# Transfer of substrate relief to a spun resist surface: limits and scaling

Two forces shape a resist film spinning over a patterned wafer. Centrifugal force drives a flux that varies as the cube of the thickness, so a steady flow favours a film of constant thickness that copies the relief. Surface tension drives liquid from crests to troughs and favours a flat surface. Their balance defines a length that separates copied features from levelled ones.

## 1. Model and conventions

The liquid is Newtonian and nonvolatile, with constant density $\rho$, viscosity $\mu$ and surface tension $\gamma$. It lies on a horizontal wafer turning at constant angular speed $\omega$, under gravity $g$. The horizontal position $\mathbf r$ is measured from the axis, and $\nabla$ is the horizontal gradient.

The substrate height $s$ and the surface height $f$ are each measured from their own mean level. The local thickness is $H=h+f-s$, where $h(t)$ is the mean wet thickness. The relief has amplitude $a$ and wavenumber $k$, equal to $2\pi$ over the wavelength. The premises are:

- Slopes are small and $kh\ll1$ (lubrication).
- There is no slip at the wafer and no shear stress at the surface.
- Inertia in the rotating frame, including the Coriolis force, is dropped: the time $\rho h^2/\mu$ is short compared with $1/\omega$ and with the time scales of the flow.

Capillary and hydrostatic pressure add to the centrifugal force to give a horizontal force per unit volume $\mathbf F$. At height $z$ above the substrate the velocity is $\mathbf F(Hz-z^2/2)/\mu$. Integration over the thickness gives the flux $\mathbf q$, which enters the conservation of volume:

$$\frac{\partial H}{\partial t}+\nabla\cdot\mathbf q=0,\qquad \mathbf q=\frac{H^3}{3\mu}\mathbf F,\qquad \mathbf F=\rho\omega^2\mathbf r+\gamma\nabla\nabla^2f-\rho g\nabla f. \tag{1}$$

On a flat wafer a uniform film stays uniform and thins according to

$$\frac{dh}{dt}=-\frac{h}{t_s},\qquad t_s=\frac{3\mu}{2\rho\omega^2h^2}. \tag{2}$$

Once the film is much thinner than at the start, $h=(3\mu/4\rho\omega^2t)^{1/2}$, and the elapsed time is $t=t_s/2$.

## 2. Dimensional analysis

Take sinusoidal relief that varies along the radius. After start-up transients have decayed, the ratio of surface amplitude to relief amplitude can depend on nine quantities: $k$, $h$, $r$, $a$, $\rho$, $\mu$, $\gamma$, $\omega$ and $g$. They contain three dimensions, so Buckingham's theorem gives six groups. We choose

$$kh,\quad \frac ah,\quad \frac{\rho\omega h^2}{\mu},\quad kr,\quad k\ell_g,\quad K^3=\frac{\gamma hk^3}{3\rho\omega^2r},$$

where $\ell_g=(\gamma/\rho g)^{1/2}$ is the capillary length. The next section takes the first three groups small and the next two large, which leaves $K$ as the controlling group.

## 3. The transfer function

For $a\ll h$, linearising Eq. (1) about the uniform film gives

$$\frac{\partial f}{\partial t}+\frac cr\,\nabla\cdot[\mathbf r(f-s)]+D\left(\nabla^4f-\frac{\nabla^2f}{\ell_g^2}\right)=0, \tag{3}$$

$$c=\frac{\rho\omega^2rh^2}{\mu}=\frac{3r}{2t_s},\qquad D=\frac{\gamma h^3}{3\mu}.$$

Here $c$ is the speed at which thickness disturbances travel outward, and $D$ measures capillary levelling.

Let the relief vary along a local coordinate $x$ that points outward. For $kr\gg1$ we freeze $r$, and the second term becomes $c\,\partial(f-s)/\partial x$. For $k\ell_g\gg1$ we drop gravity. The quasi-steady premise drops the time derivative. One integration, with primes denoting $d/dx$, then gives

$$f+\ell^3f'''=s,\qquad \ell=\left(\frac Dc\right)^{1/3}=\left(\frac{\gamma h}{3\rho\omega^2r}\right)^{1/3}. \tag{4}$$

The integration constant vanishes because $f$ and $s$ have zero mean. Viscosity cancels because it resists both flows equally. With $s=a\,\mathrm{Re}\,e^{ikx}$ and $f=a\,\mathrm{Re}(Te^{ikx})$, the transfer function is $T=1/(1-iK^3)$, where $K=k\ell$. Its magnitude and phase are

$$\boxed{|T|=\frac{1}{\sqrt{1+\left(\dfrac{\gamma hk^3}{3\rho\omega^2r}\right)^2}}},\qquad \varphi=\arctan K^3. \tag{5}$$

The surface is $f=a|T|\cos(kx+\varphi)$, so its crests lie a distance $\varphi/k$ upstream of the substrate crests, toward the axis.

The thickness $H$ varies with amplitude $a|T-1|$, and

$$|T|^2+|T-1|^2=1.$$

For a given relief, any change that lowers $|T|$ in Eq. (5) therefore raises the absolute amplitude $a|T-1|$ of the thickness variation.

## 4. Small and large $K$

**Conformal regime, $K\ll1$.** Expansion in $K^3$ gives

$$|T|\simeq1-\tfrac12K^6,\qquad \varphi\simeq K^3-\tfrac13K^9,\qquad |T-1|\simeq K^3\left(1-\tfrac12K^6\right).$$

The leading departure from a conformal coating is a shift of the surface pattern. It produces a thickness variation of order $K^3$, whereas the loss of amplitude is of order $K^6$.

**Levelled regime, $K\gg1$.** Expansion in $K^{-3}$ gives

$$|T|\simeq K^{-3}\left(1-\tfrac12K^{-6}\right),\qquad \varphi\simeq\frac\pi2-K^{-3},\qquad |T-1|\simeq1-\tfrac12K^{-6}.$$

The thickness takes up the relief, and the remaining surface ripple is shifted by nearly a quarter wavelength.

**Crossover.** The two asymptotes of $|T|$ meet at $K=1$, where $|T|=1/\sqrt2$, $\varphi=\pi/4$ and the wavelength is $2\pi\ell$. Inverting Eq. (5) gives $K=(|T|^{-2}-1)^{1/6}$, so $|T|$ falls from 9/10 to 1/10 over a factor of 2.74 in wavelength.

The surface ripple gives way to thickness variation over a narrow range of $K$, as the plot of $|T|$ and $|T-1|$ shows: $|T|$ is 9/10 at $K$ = 0.79 and only 1/10 at $K$ = 2.2. The two curves depend on no other parameter and cross at $K=1$, where $|T|$ lies farthest below its asymptotes 1 and $K^{-3}$.

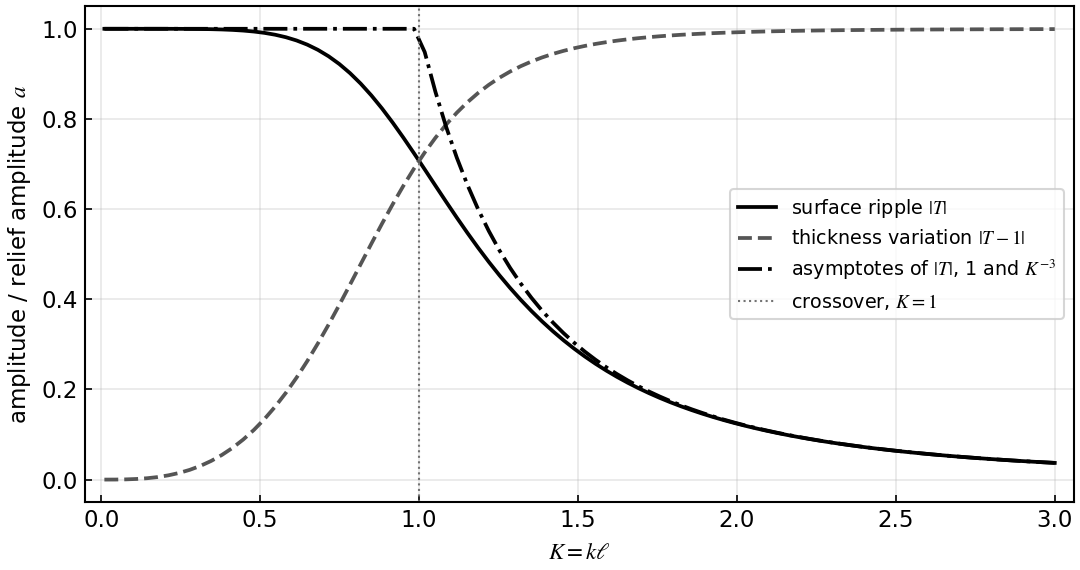

Setting $K=1$ locates the crossover in each parameter, with the others held fixed:

| Parameter | Crossover value | Levelled side | Scaling of $\lvert T\rvert$ on that side |
|---|---|---|---|
| $k$ | $1/\ell$ | above | $k^{-3}$ |
| $r$ | $\gamma hk^3/(3\rho\omega^2)$ | below | $r$ |
| $\omega$ | $[\gamma hk^3/(3\rho r)]^{1/2}$ | below | $\omega^2$ |
| $h$ | $3\rho\omega^2r/(\gamma k^3)$ | above | $h^{-1}$ |
| $\gamma$ | $3\rho\omega^2r/(hk^3)$ | above | $\gamma^{-1}$ |

If the spin time is fixed instead of the thickness, substituting $h(t)$ gives

$$K^3=\frac{\gamma k^3\mu^{1/2}}{2\sqrt3\,\rho^{3/2}\omega^3r\,t^{1/2}}.$$

The levelled ripple then scales as $\omega^3t^{1/2}\mu^{-1/2}$. Viscosity returns through its effect on the thickness.

## 5. Corrections from the other groups

### Time dependence

Define the radius $r_0$ at which $\ell$ equals $r$:

$$r_0=\left(\frac{\gamma h}{3\rho\omega^2}\right)^{1/4},\qquad \ell^3=\frac{r_0^4}{r},\qquad K^3=\frac{(kr_0)^4}{kr}.$$

With the time derivative restored, the complex surface amplitude $\hat f$ obeys

$$\frac{d\hat f}{dt}=-(ick+Dk^4)\hat f+ick\,a.$$

Capillarity damps a transient at the rate $Dk^4$. The ratio of this rate to the thinning rate is

$$B=Dk^4t_s=\tfrac32(kr_0)^4,$$

which is independent of radius and, at given $h$, of viscosity. For $B\ll1$ the film thins before capillarity can damp a transient. We therefore take $B\gg1$ as the quasi-steady premise for periodic relief.

Thinning also makes $\hat f$ lag behind $aT$. Since $K^3\propto h$, we have $dT/dt=-iK^3T^2/t_s$. One iteration of the amplitude equation gives

$$\frac{\delta T}{T}=\frac{2K^3T^2}{3kr},\qquad \left|\frac{\delta T}{T}\right|=\frac{2K^3}{3kr(1+K^6)}\le\frac{1}{3kr}.$$

The condition $kr\gg1$, already used to freeze $r$, thus keeps the lag small.

### Gravity

Keeping the hydrostatic term of Eq. (3) gives

$$T=\frac{1}{1-i(K^3+\mathrm{Bo}\,K)},\qquad \mathrm{Bo}=\frac{\ell^2}{\ell_g^2},$$

where $\mathrm{Bo}$ is a Bond number. Gravity multiplies $K^3$ by $1+(k\ell_g)^{-2}$ and so assists levelling.

The crossover now solves $K^3+\mathrm{Bo}\,K=1$. For small $\mathrm{Bo}$ it lies at $K\simeq1-\mathrm{Bo}/3$. For large $\mathrm{Bo}$ it lies at $K\simeq\mathrm{Bo}^{-1}(1-\mathrm{Bo}^{-3})$, whose leading term, $k=3\omega^2r/(gh)$, is independent of surface tension.

At radii beyond $r_0$ we have $\ell<r_0$. Reaching $\mathrm{Bo}=1$ there requires $r_0>\ell_g$, which means a speed below $\omega_g=g(\rho h/3\gamma)^{1/2}$.

### Relief depth

In the levelled regime the surface is nearly flat, so $H\simeq h(1-\epsilon\cos kx)$ with $\epsilon=a/h$. A steady local flux makes $H^3(\rho\omega^2r+\gamma f''')$ constant. The constant follows from the zero mean of $f'''$ over a period. With angle brackets for that mean,

$$\frac{\gamma f'''}{\rho\omega^2r}=\frac{H^{-3}}{\langle H^{-3}\rangle}-1=3\epsilon\left(1-\tfrac12\epsilon^2\right)\cos kx+3\epsilon^2\cos2kx+\dots$$

The omitted terms are of order $\epsilon^3$ in the third harmonic and of higher order otherwise. Three integrations divide the second harmonic by 8 relative to the first. Finite depth therefore lowers the fundamental by the fraction $\epsilon^2/2$ and adds a second harmonic of relative amplitude $\epsilon/8$.

### Approach to the axis

Equation (5) tends to zero as $r\to0$, but its premise $kr\gg1$ is lost on the way. Take parallel stripes $s=a\cos kx$, with $x$ now measured from the axis, and return to Eq. (3) without gravity.

For $K\gg1$ and $B\gg1$, the time derivative and the terms in $f$ within the divergence are smaller than the capillary term by factors of order $1/B$ or $K^{-3}$. Dropping them leaves $r_0^4f''''=2s+xs'$. The part of the solution that oscillates with the relief is

$$f=-\frac{a}{(kr_0)^4}\,(kx\sin kx+2\cos kx). \tag{6}$$

Along the $x$ axis its envelope is $a[(kr)^2+4]^{1/2}/(kr_0)^4$. For $kr\gg1$ this becomes $aK^{-3}[1+2/(kr)^2]$, which recovers the levelled limit of Eq. (5). For $kr\ll1$ it becomes $2a[1+(kr)^2/8]/(kr_0)^4$. The ripple thus reaches a floor, with the crossover at $r=2/k$.

## 6. Arrays and single rows

Let $y$ run across the flow. For a relief component with wavevector $(\kappa_x,\kappa_y)$ of magnitude $\kappa$, the local quasi-steady form of Eq. (3) without gravity gives

$$T=\frac{\kappa_x}{\kappa_x-i\ell^3\kappa^4}. \tag{7}$$

A component that varies across the flow alone has $T=0$. The average of the relief over $y$ obeys Eq. (4).

For an isolated trench running uniformly across the flow, or for the $y$-average of a single row of openings, measure heights from the undisturbed levels. The surface is the convolution of $s$ with $G(x/\ell)/\ell$, where $G+d^3G/d\xi^3=\delta(\xi)$. The characteristic roots are $-1$ and $e^{\pm i\pi/3}$. We require decay on both sides, continuity of $G$ and its slope, and a unit jump in its second derivative:

$$G(\xi)=\begin{cases}\tfrac13e^{-\xi}, & \xi>0,\\ \tfrac23e^{\xi/2}\cos\left(\tfrac{\sqrt3}{2}\xi+\tfrac\pi3\right), & \xi<0.\end{cases}$$

The maximum lies upstream, at $\xi=-\pi/(3\sqrt3)$, where the second derivative equals $-G$. Consider a narrow symmetric trench of cross-sectional area $A$, whose depth profile has variance $\sigma^2\ll\ell^2$. Taylor expansion of $G$ under the convolution gives the depth of the surface dip:

$$\Delta\simeq\frac{e^{-\pi/(6\sqrt3)}}{\sqrt3}\,\frac A\ell\left(1-\frac{\sigma^2}{2\ell^2}\right). \tag{8}$$

At leading order this dip falls as $\ell^{-1}$, whereas the ripple over a fine periodic pattern falls as $\ell^{-3}$.

## 7. Bond-pad openings near the wafer centre

Take a model resist with assumed values $\rho$ = 1000 kg/m³, $\mu$ = 0.01 Pa s, $\gamma$ = 0.03 N/m and $h$ = 10 µm. The openings form a square array aligned with the flow, with an assumed pitch $p$ = 300 µm and an assumed depth $d$ = 1 µm. Their assumed shape is $-d\cos^2(\pi x/p)\cos^2(\pi y/p)$. All results below belong to this model.

The wafer turns at 600 rpm, the array lies at $r$ = 5 mm, and $g$ = 9.81 m/s². With its mean removed, the relief is

$$s=-a(\cos kx+\cos ky+\cos kx\cos ky),\qquad a=\frac d4,\quad k=\frac{2\pi}{p}.$$

The groups that enter the premises are:

| Group | Premise | Value |
|---|---|---|
| $kh$ | small | 0.209 |
| $d/h$ | small | 0.10 |
| $\rho\omega h^2/\mu$ | small | 6.28 × 10⁻⁴ |
| $kr$ | large | 105 |
| $k\ell_g$ | large | 36.6 |
| $B$ | large | 7310 |

The film reaches this thickness after 19.0 s, while a transient at wavenumber $k$ decays in 5.20 ms.

**Radial component.** The length $\ell$ is 172 µm, so the crossover wavelength is 1.08 mm. The array is in the levelled regime, with $K^3$ = 46.5 and $|T|$ = 0.0215. A relief amplitude of 250 nm leaves a surface ripple of 5.37 nm. The thickness variation carries the fraction 0.9998 of the relief amplitude.

The same array at other radii gives:

| $r$ (mm) | $\ell$ (µm) | $K$ | $\lvert T\rvert$ | $\varphi$ (degrees) |
|---|---|---|---|---|
| 1 | 294 | 6.15 | 0.00430 | 89.8 |
| 5 | 172 | 3.60 | 0.0215 | 88.8 |
| 25 | 100 | 2.10 | 0.107 | 83.9 |
| 150 | 55.3 | 1.16 | 0.542 | 57.2 |

**Crossovers.** The crossover radius is 233 mm, beyond the edge of a wafer of radius 150 mm. At $r$ = 5 mm and fixed thickness, reaching $K=1$ takes 4090 rpm. The crossover thickness, 0.215 µm, is less than the depth of the openings and so lies outside the shallow-relief premise.

**Corrections.** For stripes with the amplitude and wavenumber of the radial component, Section 5 gives:

- The lag due to thinning has relative magnitude 1.4 × 10⁻⁴.
- Gravity raises the effective $K^3$ by the fraction 7.5 × 10⁻⁴. The Bond number is 0.0096, and $\omega_g$ corresponds to 31 rpm.
- Finite depth lowers the fundamental by the fraction 3.1 × 10⁻⁴ and adds a second harmonic of relative amplitude 0.0031.
- With $r_0$ = 399 µm, the ripple approaches a floor of 4.1 × 10⁻⁴ times the relief amplitude within about 95 µm of the axis.

**Full array.** By Eq. (7), the $\cos ky$ component leaves no ripple, and the $\cos kx\cos ky$ component has $T_d=1/(1-4iK^3)$. Along a radial line through the pad centres, the peak-to-valley height of the surface is $2a|T+T_d|$ = 13.4 nm.

**Single row.** Now keep one row of the same openings, running across the flow. Averaged along the row, the recess has the profile $-(d/2)\cos^2(\pi x/p)$ for $|x|<p/2$. Hence

$$A=\frac{dp}{4},\qquad \sigma^2=p^2\left(\frac1{12}-\frac{1}{2\pi^2}\right),$$

and $\sigma/\ell$ = 0.316. The response extends over a distance of order $\ell$, so we apply the premises at wavenumber $1/\ell$. There $kr=r/\ell$ and $B=3r/(2\ell)$, and both conditions reduce to $r\gg\ell$; here $r/\ell$ = 29.1.

Equation (8) gives a row-averaged dip of 177 nm, located at leading order 100 µm upstream of the row's centre line. This is 13 times the peak-to-valley height over the array. The row-averaged dip exceeds the ripple within the array because the spectrum of the single row extends to wavenumbers below $1/\ell$, which the film copies.